\section*{Wigner rotation of a beam with finite divergence}

\subsection*{The angle for one momentum}

The assumption I drop in these notes is that all electrons of a beam move in the same direction. To locate it, I first derive the Wigner angle for a single momentum.

I represent a four-vector by $X=x^0+\mathbf{x}\cdot\boldsymbol\sigma$, with $\boldsymbol\sigma$ the Pauli matrices, and an active Lorentz transformation by $X\to MXM^\dagger$ with $\det M=1$. A boost of rapidity $\eta$ along the unit vector $\mathbf n$ and a right-handed rotation by $\epsilon$ about the unit vector $\mathbf m$ are
\begin{equation}
B=\cosh\frac{\eta}{2}+\sinh\frac{\eta}{2}\,\mathbf n\cdot\boldsymbol\sigma ,
\qquad
R=\cos\frac{\epsilon}{2}-i\sin\frac{\epsilon}{2}\,\mathbf m\cdot\boldsymbol\sigma .
\end{equation}
I apply $B_1$ first and $B_2$ second, with $\mathbf n_1\cdot\mathbf n_2=\cos\theta$, and write the polar decomposition $B_2B_1=BR$. Taking the inverse of the adjoint gives $B_2^{-1}B_1^{-1}=B^{-1}R$. The sum of the two relations is
\begin{equation}
B_2B_1+B_2^{-1}B_1^{-1}=2\cosh\frac{\eta}{2}\;R .
\end{equation}
On the left the terms containing a single $\sinh$ cancel. Multiplying out the rest and normalising to $\det R=1$, I obtain
\begin{equation}
R=\frac{1+t\cos\theta-it\,(\mathbf n_1\times\mathbf n_2)\cdot\boldsymbol\sigma}{\sqrt{1+2t\cos\theta+t^2}},
\qquad
t=\tanh\frac{\eta_1}{2}\tanh\frac{\eta_2}{2}.
\label{eq:R}
\end{equation}
The axis is along $\mathbf n_1\times\mathbf n_2$, and the angle obeys
\begin{equation}
\tan\frac{\epsilon}{2}=\frac{\sin\theta}{\cos\theta+\coth(\eta_1/2)\coth(\eta_2/2)} .
\end{equation}
For perpendicular boosts I call the angle $\epsilon_0$, so that $\tan(\epsilon_0/2)=t$. With $\gamma_j=\cosh\eta_j$ and $\tanh^2(\eta_j/2)=(\gamma_j-1)/(\gamma_j+1)$ this becomes
\begin{equation}
\cos\epsilon_0=\frac{1-t^2}{1+t^2}=\frac{\gamma_1+\gamma_2}{1+\gamma_1\gamma_2}.
\label{eq:perp}
\end{equation}

\subsection*{Where the single direction enters}

I take free electrons and define each spin in the rest frame reached by a pure boost. Then $B_1$ carries an electron from rest to its laboratory momentum, and $B_2$ carries laboratory quantities to the observer's frame. By Wigner's transformation law for one-particle states, the observer finds the spin rotated by $R$. The beam axis is $\hat{\mathbf z}$ and the observer moves along $-\hat{\mathbf x}$, so $\mathbf n_2=+\hat{\mathbf x}$.

I keep a common kinetic energy, and I give every momentum component the same rest-frame polarisation $\mathbf P$. The observer measures spin without selecting momentum. Distinct momenta remain distinct under $B_2$, so the trace over momentum gives
\begin{equation}
\mathbf P'=\langle O(\mathbf n_1)\rangle\,\mathbf P ,
\label{eq:mean}
\end{equation}
where $O$ is the spatial rotation matrix belonging to $R$. The average runs over a fixed set of electrons, each counted once, so its weights are the same in both frames.

Applying \eqref{eq:perp} to the beam means replacing $\langle O(\mathbf n_1)\rangle$ by $O_0=O(\hat{\mathbf z})$, the rotation by $\epsilon_0$ about $\hat{\mathbf y}$. This replacement is the assumption of perfect collimation. By \eqref{eq:R}, a spread in $\mathbf n_1$ spreads both the angle and the axis of the rotation.

\subsection*{The first correction}

I write $\mathbf n_1=(a,b,\zeta)$ with $\rho^2=a^2+b^2$ and $\zeta=\sqrt{1-\rho^2}$. I take the distribution of $(a,b)$ to be axially symmetric, so that all moments of odd order vanish and
\begin{equation}
\langle a^2\rangle=\langle b^2\rangle=\alpha^2,\qquad \langle ab\rangle=0 .
\end{equation}
Thus $\alpha$ is the rms divergence in each transverse direction, and I expand for $\rho\ll1$. Equation \eqref{eq:R} now reads
\begin{equation}
R=\frac{1+ta-it\,(\zeta\sigma_y-b\sigma_z)}{N},\qquad N^2=1+2ta+t^2 .
\label{eq:Rab}
\end{equation}
I split off the rotation of the axial ray, $R_0=(1-it\sigma_y)/\sqrt{1+t^2}$. Using $\sigma_y\sigma_z=i\sigma_x$, I find that the remaining rotation is
\begin{equation}
R_0^\dagger R\propto 1-\frac{i}{2}\,\boldsymbol\phi\cdot\boldsymbol\sigma ,
\qquad
\boldsymbol\phi=\frac{2\bigl(t^2b,\;t(\zeta-1-ta),\;-tb\bigr)}{1+ta+t^2\zeta}.
\end{equation}
By the Rodrigues formula it acts on the polarisation as
\begin{equation}
O_0^{-1}O\,\mathbf P=\mathbf P+\frac{\boldsymbol\phi\times\mathbf P+\frac{1}{2}\boldsymbol\phi\times(\boldsymbol\phi\times\mathbf P)}{1+\phi^2/4}.
\label{eq:rod}
\end{equation}
I abbreviate
\begin{equation}
S=\sin\epsilon_0=\frac{2t}{1+t^2},\qquad A=1-\cos\epsilon_0=\frac{2t^2}{1+t^2},
\end{equation}
which satisfy $S^2=A(2-A)$. With $\zeta=1-\rho^2/2+\dots$, the terms of $\boldsymbol\phi$ of first and second order in $(a,b)$ are
\begin{equation}
\boldsymbol\phi^{(1)}=(Ab,\;-Aa,\;-Sb),
\qquad
\boldsymbol\phi^{(2)}=\frac{S}{2}\,\bigl(-Aab,\;Aa^2-\rho^2,\;Sab\bigr).
\label{eq:phi}
\end{equation}
An individual electron therefore departs from $O_0$ at first order, by a rotation with rms angle
\begin{equation}
\phi_{\rm rms}=\alpha\sqrt{A(A+2)}.
\label{eq:rms}
\end{equation}
The mean of $\boldsymbol\phi^{(1)}$ is zero, so the correction for the beam starts at second order. Two averages contribute to it through \eqref{eq:rod}:
\begin{equation}
\langle\boldsymbol\phi^{(2)}\rangle=-S\alpha^2\Bigl(1-\frac{A}{2}\Bigr)\hat{\mathbf y},
\qquad
C=\langle\boldsymbol\phi^{(1)}\boldsymbol\phi^{(1)T}\rangle
=\alpha^2\begin{pmatrix}A^2&0&-AS\\0&A^2&0\\-AS&0&S^2\end{pmatrix}.
\end{equation}
The first adds $\langle\boldsymbol\phi^{(2)}\rangle\times\mathbf P$. The second adds $\frac{1}{2}(C-\mathrm{tr}\,C)\mathbf P$, from the double cross product. The terms of third order average to zero, and \eqref{eq:mean} becomes
\begin{equation}
\langle O\rangle=O_0\,(1+K\alpha^2)+\mathcal O(\langle\rho^4\rangle),
\qquad
K=\begin{pmatrix}-A&0&-S\\0&-A&0\\S(1-A)&0&-A^2\end{pmatrix}.
\label{eq:K}
\end{equation}

For a beam fully polarised along a coordinate axis, the diagonal element of $K$ shortens the polarisation and the off-diagonal element turns it about $\hat{\mathbf y}$. I denote the change of the turning angle by $\Delta\epsilon$ and the loss of polarisation by $L=1-|\mathbf P'|$, with a subscript for the initial direction. A positive rotation about $\hat{\mathbf y}$ takes $\hat{\mathbf z}$ towards $\hat{\mathbf x}$ and $\hat{\mathbf x}$ towards $-\hat{\mathbf z}$, so to order $\alpha^2$
\begin{equation}
\begin{aligned}
\Delta\epsilon_z&=-\alpha^2\sin\epsilon_0, &\qquad L_z&=\alpha^2(1-\cos\epsilon_0)^2,\\
\Delta\epsilon_x&=-\alpha^2\sin\epsilon_0\cos\epsilon_0, &\qquad L_x&=L_y=\alpha^2(1-\cos\epsilon_0).
\end{aligned}
\label{eq:result}
\end{equation}
A polarisation along $\hat{\mathbf y}$ keeps its direction.

Since $K$ is not antisymmetric, the averaged map is not a rotation, and no single corrected Wigner angle describes the beam. Since $0<t<1$, I have $0<\epsilon_0<\pi/2$, so both shifts reduce the angle, and by a fraction below $\alpha^2$. The longitudinal loss is smaller than the transverse loss by the factor $A$, because the component $-Sb$ in \eqref{eq:phi} is a rotation about $\hat{\mathbf z}$ and leaves a spin along $\hat{\mathbf z}$ unchanged.

\subsection*{The longitudinal case without expansion}

To measure the remainder in \eqref{eq:K} for $\mathbf P=\hat{\mathbf z}$, I return to \eqref{eq:Rab}, which gives
\begin{equation}
O\hat{\mathbf z}=\frac{1}{N^2}\bigl(2t\zeta(1+ta),\;-2t^2\zeta b,\;N^2-2t^2\zeta^2\bigr).
\end{equation}
On a ring $a=\rho\cos\psi$, $b=\rho\sin\psi$, the average of $1/N^2$ over $\psi$ is $1/Q$, with $Q=\sqrt{(1+t^2)^2-4t^2\rho^2}$. The $y$ component is odd in $b$ and drops out. With $2(1+ta)=N^2+1-t^2$, the other two are
\begin{equation}
P'_x=\Bigl\langle t\zeta\Bigl(1+\frac{1-t^2}{Q}\Bigr)\Bigr\rangle_\rho ,
\qquad
P'_z=1-\Bigl\langle\frac{2t^2\zeta^2}{Q}\Bigr\rangle_\rho ,
\label{eq:ring}
\end{equation}
where the remaining average is over the ring radius. The turning angle is $\arctan(P'_x/P'_z)$.

\subsection*{Size of the correction}

For electrons of kinetic energy $100$ keV I have $\gamma_1=1.196$, and for an observer moving transversely at $0.5\,c$ I have $\gamma_2=1.155$. These give $t=0.0800$ and
\begin{equation}
\epsilon_0=0.1596\ \mathrm{rad}=9.15^\circ ,\qquad S=0.159,\qquad A=0.0127.
\end{equation}
I take a model beam with an assumed divergence $\alpha=0.01$ rad, and all the numbers that follow belong to that model.

By \eqref{eq:rms}, individual rotations scatter about $O_0$ by $0.00160$ rad rms. For the beam as a whole, \eqref{eq:result} gives
\begin{equation}
\begin{aligned}
\Delta\epsilon_z&=-1.59 \times 10^{-5}\ \mathrm{rad}, &\qquad L_z&=1.62 \times 10^{-8},\\
\Delta\epsilon_x&=-1.57 \times 10^{-5}\ \mathrm{rad}, &\qquad L_x&=L_y=1.27 \times 10^{-6}.
\end{aligned}
\end{equation}

For the remainder I assume a uniformly filled circular aperture, with $\rho^2$ uniform between $0$ and $4\alpha^2$, which has the required second moments. Numerical integration of \eqref{eq:ring} over this aperture gives an angle shift and a loss that differ from $\Delta\epsilon_z$ and $L_z$ by the fractions $6.8 \times 10^{-5}$ and $0.0023$, respectively. For this beam the terms of order $\alpha^2$ thus give both longitudinal quantities to better than one per cent.

To see how far the expansion reaches, I repeat this comparison of \eqref{eq:ring} with \eqref{eq:result} for other divergences, keeping the uniformly filled aperture, $\mathbf P=\hat{\mathbf z}$ and $\epsilon_0=0.1596$ rad. The plot shows the reduction of the turning angle and the loss of polarisation, both of which grow as $\alpha^2$ near the model beam. The angle stays close to this law over the whole range, whereas at the largest divergences the loss is several times the second-order value $\alpha^2A^2$.

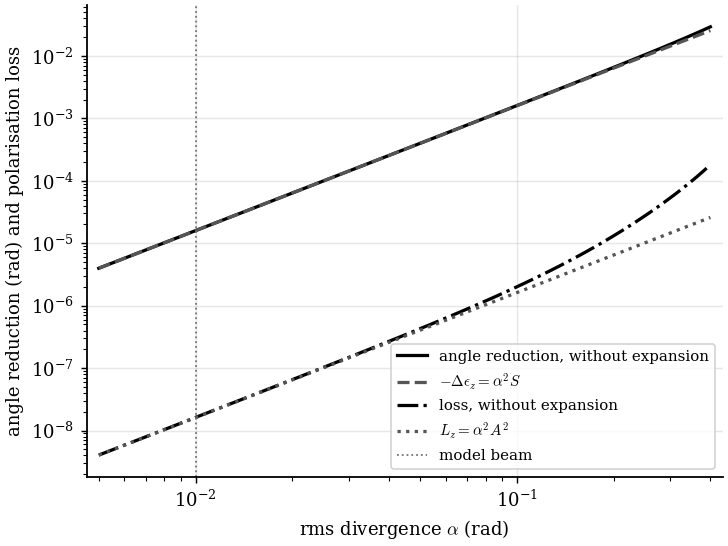

For longitudinal polarisation, the assumption of perfect collimation overstates the turning angle of the model beam by the fraction $1.0 \times 10^{-4}$ and misses a polarisation loss of $1.6 \times 10^{-8}$.